# Exchange isotherm with returning by-product

Dear colleague,

When a metal precursor $\mathrm{ML}_n$ exchanges a ligand on a hydroxylated oxide, the released $\mathrm{HL}$ can undo the step:

$$\mathrm{ML}_n(g)+\mathrm{OH}(s)\rightleftharpoons \mathrm{O{-}ML}_{n-1}(s)+\mathrm{HL}(g).$$

The four problems below lead from the statistics of one site to your zirconium amide over zirconia. Their common premises are these:

- Both gases are ideal and share the temperature $T$ of the surface.
- The sites are equivalent and independent.
- Each site is in one of two states, $\mathrm{OH}$ or $\mathrm{O{-}ML}_{n-1}$.

I write $\theta$ for the fraction of sites in the exchanged state, and $p_M$ and $p_H$ for the partial pressures of $\mathrm{ML}_n$ and $\mathrm{HL}$.

## Problem 1: one site between two gases

The surface is in equilibrium with a gas in which $p_M$ and $p_H$ are held fixed and positive. Find $\theta$, and find which combination of the pressures it depends on.

**Solution.** Let $g_O$ and $g_X$ be the free energies of a site in the hydroxyl and the exchanged state. Turning the first state into the second takes one $\mathrm{ML}_n$ from the gas and gives one $\mathrm{HL}$ back. The exchanged state therefore carries the chemical potential difference $\mu_M-\mu_H$, and the partition function of a site is

$$\xi=e^{-g_O/k_BT}+e^{-g_X/k_BT}\,e^{(\mu_M-\mu_H)/k_BT}.$$

The second term divided by $\xi$ is the probability $\theta$. For ideal gases, $\mu_i=\mu_i^\circ+k_BT\ln(p_i/p^\circ)$ with a common standard pressure $p^\circ$. One gas molecule enters and one leaves, so $p^\circ$ cancels in the difference. The ratio of the second term to the first becomes

$$\frac{\theta}{1-\theta}=K\,\frac{p_M}{p_H},\qquad K=e^{D/k_BT},\qquad D=g_O+\mu_M^\circ-g_X-\mu_H^\circ .$$

Here $D$ is the standard free energy released per exchange, and $K$ is a pure number. Solving for $\theta$ gives the exchange isotherm:

$$\boxed{\theta=\frac{K p_M}{K p_M+p_H}}$$

Multiplying both pressures by the same factor $\lambda$ multiplies numerator and denominator by $\lambda$ and leaves $\theta$ unchanged. At fixed temperature, $\theta$ thus depends on the ratio $p_M/p_H$ and not on the common scale. Conversely, a desired $\theta$ between 0 and 1 fixes the ratio you must set:

$$\frac{p_H}{p_M}=K\,\frac{1-\theta}{\theta}.$$

Half of the sites are exchanged when $p_H=Kp_M$.

## Problem 2: what the common scale does

Let an $\mathrm{OH}$ site exchange at the rate $k_f p_M$ and an exchanged site revert at the rate $k_r p_H$, with both pressures held constant. The surface starts fully hydroxylated. Find $\theta(t)$ and the effect of multiplying both pressures by $\lambda$.

**Solution.** The balance of the two flows is

$$\frac{d\theta}{dt}=k_fp_M(1-\theta)-k_rp_H\,\theta .$$

This equation is linear in $\theta$, and with $\theta(0)=0$ its solution is

$$\theta(t)=\theta_{\rm eq}\left(1-e^{-t/\tau}\right),\qquad \tau=\frac{1}{k_fp_M+k_rp_H},\qquad \theta_{\rm eq}=\frac{k_fp_M}{k_fp_M+k_rp_H}.$$

The end point must agree with Problem 1 at every pair of pressures, which requires $k_f/k_r=K$. Nine tenths of the end point are reached when $e^{-t/\tau}=1/10$, that is, at $t=\tau\ln 10$.

Replacing $p_M$ and $p_H$ by $\lambda p_M$ and $\lambda p_H$ leaves $\theta_{\rm eq}$ as it was and turns $\tau$ into $\tau/\lambda$. The common scale sets the pace, and the ratio sets the end point.

## Problem 3: a closed cell makes its own by-product

A closed cell has gas volume $V$ and contains $N$ sites, all hydroxylated at first. It is filled with precursor to the pressure $p_0$, without any $\mathrm{HL}$. Find the final $\theta$.

**Solution.** Each exchange removes one $\mathrm{ML}_n$ from the gas and adds one $\mathrm{HL}$. Define $s=Nk_BT/V$, the pressure that $N$ gas molecules would exert in the cell. Then

$$p_M=p_0-s\theta,\qquad p_H=s\theta .$$

The sum of the two is $p_0$ throughout, so a gauge for total pressure cannot follow this reaction.

With $a=p_0/s$, the number of precursor molecules per site, the isotherm becomes

$$\theta^2=K(a-\theta)(1-\theta).$$

Between $\theta=0$ and the smaller of $1$ and $a$, the left side rises from zero while the right side falls to zero. There is therefore exactly one solution in the physical range. Solving the quadratic equation and writing the root so that $K=1$ needs no separate treatment gives

$$\theta=\frac{2a}{1+a+\sqrt{(1-a)^2+4a/K}} .$$

The square root exceeds $|1-a|$, so the denominator exceeds twice the larger of $1$ and $a$. Hence $\theta$ lies below both $1$ and $a$, which identifies this root as the physical one.

A larger fill $p_0$ at fixed $s$ does change $\theta$. This agrees with Problem 1, because the fill changes the final ratio

$$\frac{p_M}{p_H}=\frac{a-\theta}{\theta}.$$

## Problem 4: zirconium amide and dimethylamine over zirconia

Take $\mathrm{ML}_n=\mathrm{Zr(NMe_2)_4}$ and $\mathrm{HL}=\mathrm{HNMe_2}$, where Me is a methyl group. Each exchanged site holds $\mathrm{O{-}Zr(NMe_2)_3}$. The surface is a model zirconia that obeys the premises above, at 500 K. Its assumed parameters are a released standard free energy $D$ of 0.1 eV per exchange, a forward rate constant $k_f$ of 0.2 Pa$^{-1}$ s$^{-1}$ and a hydroxyl density of 3 nm$^{-2}$. The numbers that follow belong to this model.

**(a)** In a flow cell the amide is held at 2 Pa and the amine at 10 Pa. Find $\theta_{\rm eq}$ and $\tau$. Repeat with both pressures ten times higher, and then with the amine alone ten times higher.

**(b)** Which amine pressure allows $\theta_{\rm eq}=$ 0.95 at the original amide pressure?

**(c)** A closed cell with a gas volume of 1000 cm$^3$ contains 1 m$^2$ of the hydroxylated surface. It is filled with the amide to 15 Pa. Find the final state, and compare it with that for twice the fill.

**Solution to (a).** The equilibrium constant is $K=e^{D/k_BT}=$ 10.2. The reverse rate constant follows as $k_r=k_f/K=$ 0.0196 Pa$^{-1}$ s$^{-1}$. The formulas of Problems 1 and 2 give:

| Amide (Pa) | Amine (Pa) | $\theta_{\rm eq}$ | $\tau$ (s) |
|---|---|---|---|
| 2 | 10 | 0.671 | 1.68 |
| 20 | 100 | 0.671 | 0.168 |
| 2 | 100 | 0.169 | 0.423 |

In the first case, nine tenths of the end point are reached after 3.86 s. The second row has the same end point as the first and a tenth of its relaxation time. In the third row the extra amine returns hydroxyl groups to the surface and lowers the end point. It also shortens $\tau$, because the reverse step contributes to the relaxation rate.

The exchanged fraction $\theta$ is plotted against time for the three pairs of pressures in the table, starting from a fully hydroxylated surface, with $T=$ 500 K, $D=$ 0.1 eV and $k_f=$ 0.2 Pa$^{-1}$ s$^{-1}$ held fixed. Raising both pressures together makes the curve climb faster to the same plateau. Raising the amine alone leaves the initial slope unchanged, but the curve levels off much lower.

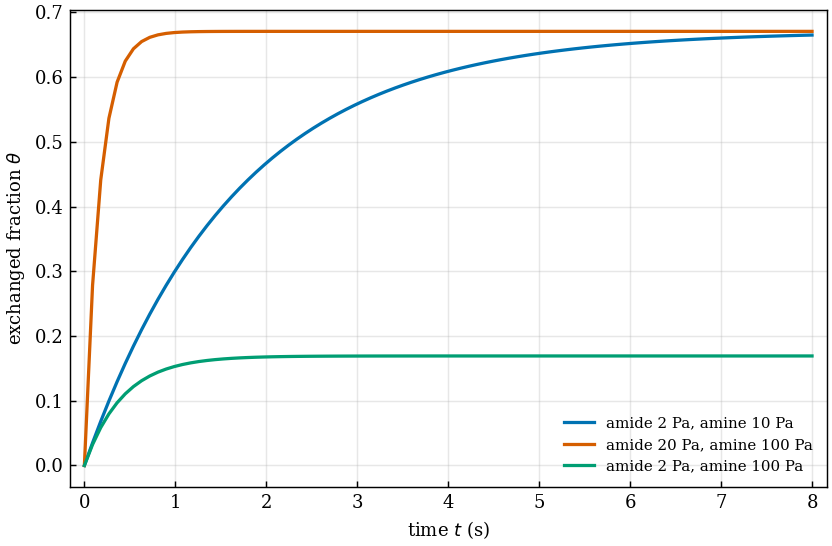

**Solution to (b).** The inverted isotherm requires $p_H/p_M=K(1-\theta)/\theta=$ 0.536. At the original amide pressure, the amine must therefore be held at 1.07 Pa. For a higher $\theta_{\rm eq}$ it must be lower still. Raising the total pressure at fixed composition cannot replace the removal of amine.

**Solution to (c).** The number of sites is the hydroxyl density times the area, which gives $s=$ 20.7 Pa and $a=$ 0.724. The closed-cell formula then yields:

| Fill (Pa) | $\theta$ | Final amide (Pa) | Final amine (Pa) | Final $p_M/p_H$ |
|---|---|---|---|---|
| 15 | 0.623 | 2.10 | 12.9 | 0.162 |
| 30 | 0.871 | 12.0 | 18.0 | 0.663 |

At the first fill there are fewer amide molecules than sites. Without the reverse step, all of them would react and $\theta$ would reach $a=$ 0.724. The returning amine holds it at 0.623.

Doubling the fill raises $\theta$ because the final ratio of amide to amine rises. Inserting either final ratio into the isotherm of Problem 1 returns the $\theta$ in the same row. The flow cell and the closed cell thus obey one isotherm: in the first you set the pressure ratio, and in the second the reaction sets it through the mass balance.